## Office hours: is the gap under the wafer one gap?

**Student:** The formula for helium between a wafer and its susceptor is

$$h=\frac{k}{d+g_1+g_2}=\frac{k/d}{1+p_{1/2}/p},\qquad p_{1/2}=\frac{p\,(g_1+g_2)}{d}.$$

It contains a single $d$. My wafer is 300 mm across and it is bowed. Which $d$ do I put in, and why should I trust the answer?

**Lecturer:** That is the assumption to examine: the gap has the same width everywhere. First we need to see where it enters. Take one small patch of the wafer, with the two faces parallel and a distance $d$ apart. The gas is at rest, heat crosses it by conduction with constant $k$, and radiation is counted separately. Let the wafer be at $T_1$ and the susceptor at $T_2$. The gas next to each face is at a different temperature, $T_1'$ or $T_2'$. The flux $q$ from wafer to susceptor obeys three equations:

$$T_1-T_1'=\frac{g_1q}{k},\qquad T_1'-T_2'=\frac{d\,q}{k},\qquad T_2'-T_2=\frac{g_2q}{k}.$$

Add them. The gas temperatures cancel and

$$q=\frac{k\,(T_1-T_2)}{d+g_1+g_2}.$$

**Student:** So far you have used $d$ for that patch alone.

**Lecturer:** Yes. The uniform gap enters at the next step, when this local ratio is declared to be the conductance of the whole wafer. Drop the assumption and the patches have to be averaged.

**Student:** Before the averaging, what are the jump lengths? If they depend on the gap, the average gets messy.

**Lecturer:** They don't. With accommodation coefficient $a_i$ at face $i$,

$$g_i=\frac{2-a_i}{a_i}\,\frac{2\gamma}{\gamma+1}\,\frac{\lambda}{\mathrm{Pr}},\qquad \lambda=\frac{\mu}{p}\sqrt{\frac{\pi k_BT}{2m}}.$$

The second equation is the convention for the mean free path $\lambda$, in terms of viscosity $\mu$ and molecular mass $m$. In a dilute gas at fixed temperature $\mu$ does not depend on pressure, so $g_i\propto 1/p$. The product $p(g_1+g_2)$ is then a constant, and so is $p_{1/2}$ for a given $d$. I take the pressure and both accommodation coefficients to be uniform under the wafer. The temperature difference is taken small enough for $k$ and $\lambda$ to be evaluated at the wafer temperature.

### Averaging over a bowed wafer

**Student:** Fine. Now bow the wafer.

**Lecturer:** Let the wafer have radius $R$ and a parabolic bow above a flat susceptor. Call $b$ the edge gap minus the centre gap, and let $d$ from now on mean the area-averaged gap. With $u=(r/R)^2$ the area element is $2\pi r\,dr=\pi R^2\,du$, so equal steps in $u$ are equal areas. The local gap is

$$d(u)=d+b\left(u-\tfrac12\right),\qquad 0\le u\le 1.$$

The centre gap is $d-b/2$ and the edge gap is $d+b/2$. I require $|b|<2d$, so that the wafer touches nowhere. Write $D=d+g_1+g_2$. If the wafer is at one temperature and the susceptor at another, the total heat flow divided by area and temperature difference is

$$\bar h=\int_0^1\frac{k\,du}{D+b(u-\frac12)}=\frac{k}{b}\ln\frac{D+b/2}{D-b/2}=\frac{2k}{b}\,\mathrm{artanh}\frac{b}{2D}.$$

**Student:** That is a new formula, not a correction to the old one.

**Lecturer:** Expand it. From $\mathrm{artanh}\,x=x+x^3/3+x^5/5+\dots$ with $x=b/(2D)$,

$$\bar h=\frac{k}{D}\left(1+\frac{b^2}{12D^2}+\frac{b^4}{80D^4}+\dots\right).$$

The leading factor is the old result with the mean gap in it. The first correction is $b^2/(12D^2)$.

**Student:** No term linear in $b$? I find that suspicious. Half the wafer is closer than the mean and half is further away. The near half conducts better, surely by an amount linear in $b$.

**Lecturer:** It does, and the far half conducts worse by the same linear amount. Pair two equal patches whose gaps deviate from the mean by $+\delta$ and $-\delta$. Their average is

$$\frac12\left(\frac{1}{D+\delta}+\frac{1}{D-\delta}\right)=\frac{D}{D^2-\delta^2}>\frac1D .$$

The linear parts cancel. What survives is quadratic and positive, because the near patch gains more than the far patch loses. The sign of $b$ doesn't matter: dome or bowl, the bowed wafer conducts better than a flat one at the same mean gap.

**Student:** And if it isn't a parabola? Suppose the wafer is flat but one edge sits on a particle.

**Lecturer:** For any profile with deviation $\delta$ from the mean gap, expand $1/(D+\delta)$ and average. The linear term vanishes by the definition of the mean, so to second order

$$\bar h\simeq\frac{k}{D}\left(1+\frac{\langle\delta^2\rangle}{D^2}\right).$$

The parabola has $\langle\delta^2\rangle=b^2/12$. A flat wafer tilted so that its gap differs by $b$ between opposite edges has $\delta=bx/(2R)$. The mean of $x^2$ over a disc is $R^2/4$, which gives $\langle\delta^2\rangle=b^2/16$. The shape changes the coefficient and leaves the order alone.

### What the number is at the working pressure

**Student:** Then give me the size. I have helium at 1000 Pa and the wafer at 670 K.

**Lecturer:** The conditions fix $p$, $T$ and the wafer diameter. The rest is a model, and these are its assumed parameters:

- gas viscosity 3.5 × 10⁻⁵ Pa s at the wafer temperature, with $\gamma=5/3$ and $\mathrm{Pr}=2/3$ for a monatomic gas of molecular mass 4.0026 amu;
- accommodation coefficients 0.4 at the wafer and 0.5 at the susceptor;
- mean gap 500 µm and bow 200 µm.

The conductivity follows from the definition of the Prandtl number and the ideal-gas heat capacity:

$$k=\frac{\mu c_p}{\mathrm{Pr}},\qquad c_p=\frac{\gamma}{\gamma-1}\frac{k_B}{m}.$$

This gives $k=$ 0.273 W/(m K). The mean free path is 51.8 µm, or 0.104 of the mean gap. Using the jump law at this ratio is a premise of the model. The jump lengths are $g_1=$ 388 µm and $g_2=$ 291 µm, so $D=$ 1180 µm. The flat-wafer result is $h=$ 231 W/(m² K), with $p_{1/2}=$ 1360 Pa.

The first correction is

$$\frac{b^2}{12D^2}=\text{0.240 \%}.$$

The closed logarithmic form gives 0.241 %.

**Student:** My gap runs from 400 µm at the centre to 600 µm at the edge. That is 20 % either side of the mean. You're telling me the conductance changes by a fraction of a percent?

**Lecturer:** The average conductance does, for two reasons. The first is the cancellation we just proved. The second is that the heat has to cross $D$, not $d$. The jump lengths are part of the resistance and they don't bow with the wafer. Insert $D=d(1+p_{1/2}/p)$:

$$\frac{b^2}{12D^2}=\frac{b^2}{12d^2}\,\frac{1}{(1+p_{1/2}/p)^2}.$$

Lowering the pressure lengthens the jumps and hides the bow. Raising it exposes the bow, up to the limit $b^2/(12d^2)$.

**Student:** Show me, at more than one pressure.

**Lecturer:** Same model, same bow. The last column is the local conductance at the centre divided by that at the edge, $(D+b/2)/(D-b/2)$.

| Pressure (Pa) | First correction (%) | Closed form (%) | Centre/edge ratio |
|---|---|---|---|
| 1000 | 0.240 | 0.241 | 1.19 |
| 3000 | 0.632 | 0.639 | 1.32 |
| 10000 | 1.03 | 1.05 | 1.43 |
| high-pressure limit | 1.33 | 1.37 | 1.50 |

**Student:** The last column isn't small at all.

**Lecturer:** No, because nothing cancels there. Locally the conductance is $k/[D+b(u-\frac12)]$, and its relative deviation from $k/D$ starts at $-b(u-\frac12)/D$, linear in the bow. A small correction to the total heat flow therefore doesn't certify a uniform heat flow.

The plot below shows the local conductance at the centre and at the edge, together with the wafer average, as the bow grows at a fixed mean gap of 500 µm, with helium at 1000 Pa and the wafer at 670 K. Centre and edge move apart from the start, while the average leaves the flat-wafer value only slowly.

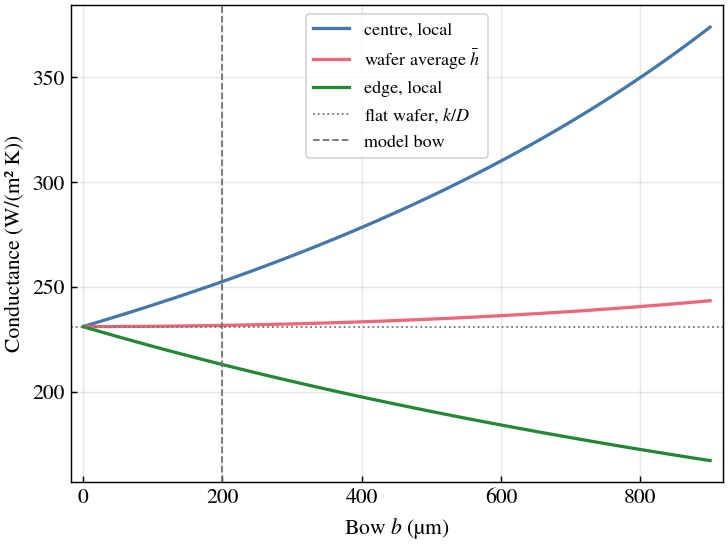

### Two ways to lose the cancellation

**Student:** I don't measure the area mean. I measure the gap at the centre.

**Lecturer:** Then the linear term comes back. You would predict $k/(D-b/2)$. The ratio of the true average to your prediction is

$$\frac{\bar h}{k/(D-b/2)}=(1-x)\,\frac{\mathrm{artanh}\,x}{x}=1-x+\dots,\qquad x=\frac{b}{2D}.$$

In this model the true average lies 8.26 % below your prediction. The quadratic correction belongs to the mean gap. Put the centre gap into the flat formula and the leading error is linear in $b$.

**Student:** Here's another objection. You held the wafer at one temperature. Suppose instead it loses the same flux from every part of its top face, and the susceptor makes up the loss through the gas.

**Lecturer:** That is a different average. Let the susceptor be the hotter body, at one temperature, and let an equal flux $q$ pass upward through every patch. Leave out heat conduction sideways within the wafer, and keep $k$ and the jump lengths at their values for 670 K. The local temperature drop across the gap is then

$$\Delta T(u)=\frac{q}{k}\left[D+b\left(u-\tfrac12\right)\right].$$

This is linear in the gap, so its mean is $qD/k$. If you define the conductance as flux over mean temperature drop, you get $k/D$, with no correction from the bow at any order.

**Student:** So the bow costs nothing?

**Lecturer:** It costs uniformity. The edge of this wafer is colder than its centre by

$$\Delta T(1)-\Delta T(0)=\frac{qb}{k}.$$

The jump lengths have cancelled, and with them the pressure. For an assumed flux of 5000 W/m² the mean drop is 21.6 K and the centre-to-edge difference is 3.67 K. Changing the backside pressure shifts the first number and leaves the second alone, under the premises just stated.

**Student:** Then which answer is the correction?

**Lecturer:** The one that matches what is held uniform. For a wafer at 670 K throughout, it is $b^2/(12D^2)$. For a uniform flux, the mean drop needs no correction and the bow appears as a temperature difference.

### The half-pressure itself

**Student:** Back to the wafer at one temperature. The flat formula says the conductance reaches half its high-pressure value at $p_{1/2}$. Your correction depends on pressure, so that statement must fail too.

**Lecturer:** It shifts, and the shift can be found in closed form. Set $\beta=b/(2d)$. As $p$ grows, $D\to d$ and $\bar h\to(2k/b)\,\mathrm{artanh}\,\beta$. Half of that is reached when

$$\mathrm{artanh}\frac{b}{2D}=\tfrac12\,\mathrm{artanh}\,\beta .$$

Take the hyperbolic tangent of both sides. The half-argument identity gives

$$\frac{b}{2D}=\frac{\beta}{1+\sqrt{1-\beta^2}}\quad\Longrightarrow\quad D=d\left(1+\sqrt{1-\beta^2}\right).$$

But $D=d(1+p_{1/2}/p)$, with $p_{1/2}$ still computed from the mean gap. The pressure $p_*$ at which the bowed wafer reaches half its limit is therefore

$$p_*=\frac{p_{1/2}}{\sqrt{1-\beta^2}}=p_{1/2}\left(1+\frac{b^2}{8d^2}+\dots\right).$$

**Student:** It goes up? The bow improves the conductance. I'd expect half to be reached sooner.

**Lecturer:** The bow also raises the high-pressure limit, and by a larger fraction, because the jumps are absent there. The target moves further than the conductance does. In the model $p_{1/2}=$ 1358 Pa becomes $p_*=$ 1386 Pa, a rise of 2.06 %.

There is a compact reading of this. Since $d\sqrt{1-\beta^2}=\sqrt{(d-b/2)(d+b/2)}$,

$$p_*=\frac{p\,(g_1+g_2)}{\sqrt{d_{\rm centre}\,d_{\rm edge}}}.$$

For the half-pressure of a parabolic bow, the flat formula holds with the geometric mean of the centre and edge gaps.

### One last push

**Student:** You treated each patch as a parallel slab. A bowed wafer is sloped. Have you swapped one assumption for another?

**Lecturer:** Yes: I kept the leading order in the slope. A wedge without temperature jumps shows what that leaves out. Let two flat faces at fixed temperatures meet at an angle $\theta$. The temperature is linear in the angle, so at distance $r$ from the apex the flux into the lower face is $k\,\Delta T/(r\theta)$. The slab estimate uses the gap perpendicular to that face, $r\tan\theta$. The ratio of true flux to estimate is

$$\frac{\tan\theta}{\theta}=1+\frac{\theta^2}{3}+\dots$$

The steepest slope of our parabola is at the edge, $2b/R=$ 0.00267. A wedge with that slope has a relative error of 2.37 × 10⁻⁶, which is less than a hundredth of the bow correction 0.00240. For the bowed gap with jumps, the leading order in slope remains a premise.

**Student:** So I may keep the flat formula if I use the mean gap.

**Lecturer:** For the total heat flow of this model wafer at 1000 Pa, doing so understates the conductance by 0.240 % of its true value. For the local heat flow, keep $d(u)$: the centre conducts 1.19 times as well as the edge.